\section*{Appendix: A wrong construction of the DSC lattice and its repair}

Let $L_1$ and $L_2=RL_1$ be lattices related by a rotation $R$, with primitive-cell volume $V$. The coincidence-site lattice (CSL) $C=L_1\cap L_2$ is taken to have finite index $\Sigma$ in $L_1$; the displacement-shift-complete (DSC) lattice is $D=L_1+L_2$. The reciprocal $L^*$ contains all $\mathbf g$ with integer $\mathbf g\cdot\mathbf x$ for every $\mathbf x\in L$.

For diamond-structure silicon with cube edge $a$, $L_1$ is face-centred cubic: it comprises $(a/2)(h,k,l)$ with integer indices of even sum, and $V=a^3/4$. The $\Sigma9$ rotation through $38.94^\circ$ about $[110]$ obeys
\begin{equation}
R^{-1}(h,k,l)=(h-s,\;k+s,\;4s-l),\qquad s=\frac{h-k+4l}{9}.
\label{eq:rot}
\end{equation}
Coincidence means integer $s$, which selects one site in nine. Thus $C$ is body-centred orthorhombic with edges
\begin{equation}
\mathbf u=\frac a2[110],\qquad \mathbf v=\frac a2[1\bar14],\qquad \mathbf w=a[2\bar2\bar1].
\end{equation}
Such a lattice, with edges $\mathbf e_i$, has a face-centred reciprocal with edges $2\mathbf e_i/|\mathbf e_i|^2$, and conversely.

Let a symmetric tilt boundary deviate from coincidence by $\delta\theta$ about $[110]$. Assume identical secondary dislocations whose Burgers vector $\mathbf b$ is the shortest DSC vector normal to the boundary. Frank's formula gives their spacing,
\begin{equation}
d=\frac{|\mathbf b|}{2\sin(\delta\theta/2)}\simeq\frac{|\mathbf b|}{\delta\theta}\qquad(\delta\theta\ll1\ \mathrm{rad}).
\label{eq:frank}
\end{equation}

\subsection*{The wrong attempt}

Take the DSC lattice to be the reciprocal of the direct CSL, with $a^2$ restoring the dimension of length:
\begin{equation}
\tilde D=a^2C^*\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
This lattice is face-centred with edges $4\mathbf u$, $4\mathbf v/9$, $2\mathbf w/9$. For the $(1\bar14)$ boundary at $\delta\theta=1^\circ$, it gives $\mathbf b=4\mathbf v/9$ and the wrong spacing $54.0\,a$.

\subsection*{The symptom}

Since $D$ contains $L_1$, its primitive-cell volume cannot exceed $V$. Yet that of $\tilde D$ is
\begin{equation}
\tilde V=\frac{a^6}{9V}=\frac{16}{9}V.
\end{equation}
Moreover, $\tilde D$ lacks the crystal translation $\mathbf u$.

\subsection*{The faulty line}

Equation~\eqref{eq:wrong} intersects the lattices in the wrong space. As shown below, $C^*=L_1^*+L_2^*$, so $\tilde D=a^2L_1^*+a^2L_2^*$. For primitive cubic lattices $a^2L_i^*=L_i$, and this equals $D$. Here, however, $L_1^*$ comprises $(h,k,l)/a$ with indices of equal parity, so $a^2L_i^*$ is body-centred cubic with edge $2a$.

\subsection*{The mended derivation}

A vector $\mathbf g$ lies in $D^*$ when $\mathbf g\cdot(\mathbf x_1+\mathbf x_2)$ is an integer for all $\mathbf x_i\in L_i$. Setting each $\mathbf x_i$ to zero in turn gives $\mathbf g\in L_1^*\cap L_2^*$; the converse follows by addition. With $L^{**}=L$ we obtain Grimmer's reciprocity,
\begin{equation}
D=(L_1^*\cap L_2^*)^*,\qquad C=(L_1^*+L_2^*)^*,
\label{eq:grimmer}
\end{equation}
where the second relation is the same argument applied to the reciprocal lattices.

The second isomorphism theorem gives $L_1/C\cong D/L_2$. The pairing $\exp(2\pi i\,\mathbf g\cdot\mathbf x)$ identifies $L_2^*/D^*$ with the character group of $D/L_2$, and a finite abelian group is isomorphic to its character group. Hence
\begin{equation}
L_1/C\cong D/L_2\cong L_2^*/(L_1^*\cap L_2^*).
\end{equation}
All three have order $\Sigma$, so
\begin{equation}
V_{\mathrm{CSL}}=\Sigma V,\qquad V_{\mathrm{DSC}}=V/\Sigma.
\end{equation}

\subsection*{Size of the error}

For equal-parity indices, integer $s$ in Eq.~\eqref{eq:rot} makes $L_1^*\cap L_2^*$ face-centred with edges $4\mathbf u/a^2$, $4\mathbf v/a^2$, $2\mathbf w/a^2$. By Eq.~\eqref{eq:grimmer}, $D$ is body-centred with edges $\mathbf u$, $\mathbf v/9$, $\mathbf w/9$ and primitive-cell volume $V/9$. The attempt overestimates this volume 16-fold. At $\delta\theta=1^\circ$, Eq.~\eqref{eq:frank} gives:

\begin{center}
\begin{tabular}{lcccc}
\hline
Boundary & Correct $\mathbf b$ & $|\mathbf b|/a$ & Correct $d/a$ & Wrong $d/a$\\
\hline
$(1\bar14)$ & $(a/18)[1\bar14]$ & 0.236 & 13.5 & 54.0\\
$(2\bar2\bar1)$ & $(a/9)[2\bar2\bar1]$ & 0.333 & 19.1 & 38.2\\
\hline
\end{tabular}
\end{center}

The wrong spacings are too large by factors of 4 and 2, respectively. Because these factors differ, no other scale factor in Eq.~\eqref{eq:wrong} repairs both.

The correct and wrong spacings from Eq.~\eqref{eq:frank} are compared in the figure as functions of $\delta\theta$ for the two $\Sigma9$ boundaries. On logarithmic axes all four fall nearly as $1/\delta\theta$ and run parallel, so the factors of 4 and 2 hold at every deviation. The wrong lattice also reverses the order of the boundaries: it gives $(1\bar14)$ the wider spacing, whereas the correct lattice gives it the narrower one.

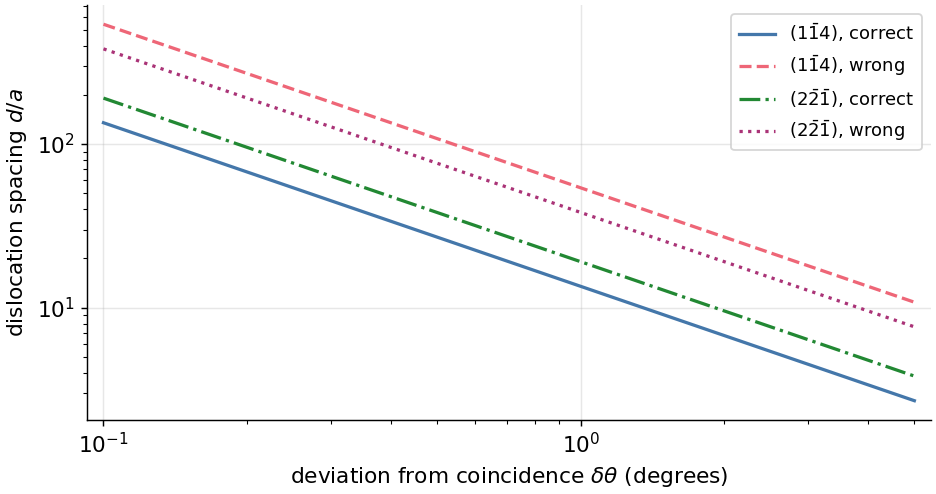

